Some crystal faces can't be weighed alone. Cut a slab of cubic gallium nitride and one particular face always comes with a different one on its back. The way out is to compute triangular wedges of growing size $m$. Subtract the interior and the two other sides, whose energies are known, and the rate at which the remainder grows with the length of the third side is that face's energy per area, $\gamma_A$.

Which sizes should you compute? Two errors pull the choice in opposite directions. If the atoms may relax, the edges strain the crystal around them, but each further step in size adds less strain energy. An error in $E_{pair}$, the interior energy per gallium–nitrogen pair, does the reverse: each step adds more pairs than the last, and every pair carries the error.

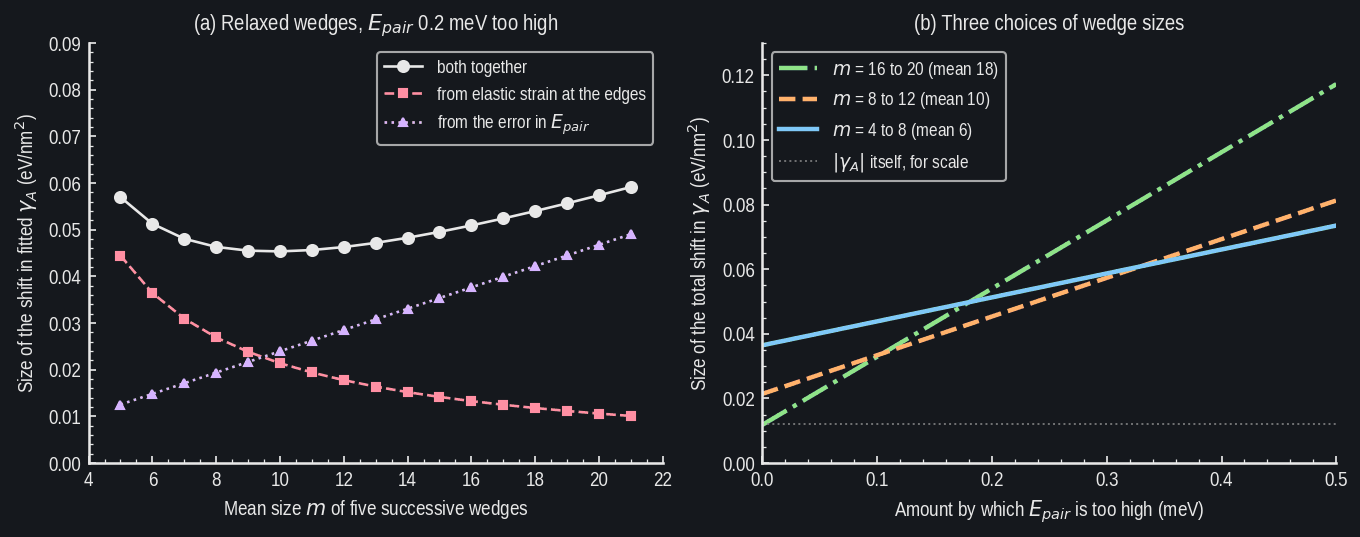

In panel (b), follow whichever sloping line is lowest, from left to right. Green leads, then orange, then blue. With the side energies held fixed, the two handovers are your buying guide: large wedges if $E_{pair}$ is surer than the first, small ones if it is worse than the second, medium ones between. Side energies computed with the same faulty $E_{pair}$ can offset much of the shift or even reverse it, and then the guide changes.

Steepness shows what size costs: green climbs 2.8 times as fast as blue. This is pair counting made visible: the error grows as $2m+1$, which is 37 for mean size 18 and 13 for 6.

Compare the winners with the dotted line, the size of $\gamma_A$ in a simplified model of the electrons. With $E_{pair}$ 0.2 meV too high, about seven millionths of its value, even the best choice is off by nearly four times $\gamma_A$. The strain part rests on rough inputs, so the handovers could move.

Holding the atoms in their ideal places removes the pink curve in panel (a). Only the purple one remains, and it favours small wedges, provided their edges are too far apart to interact. The price is that you learn the energy of an unrelaxed face.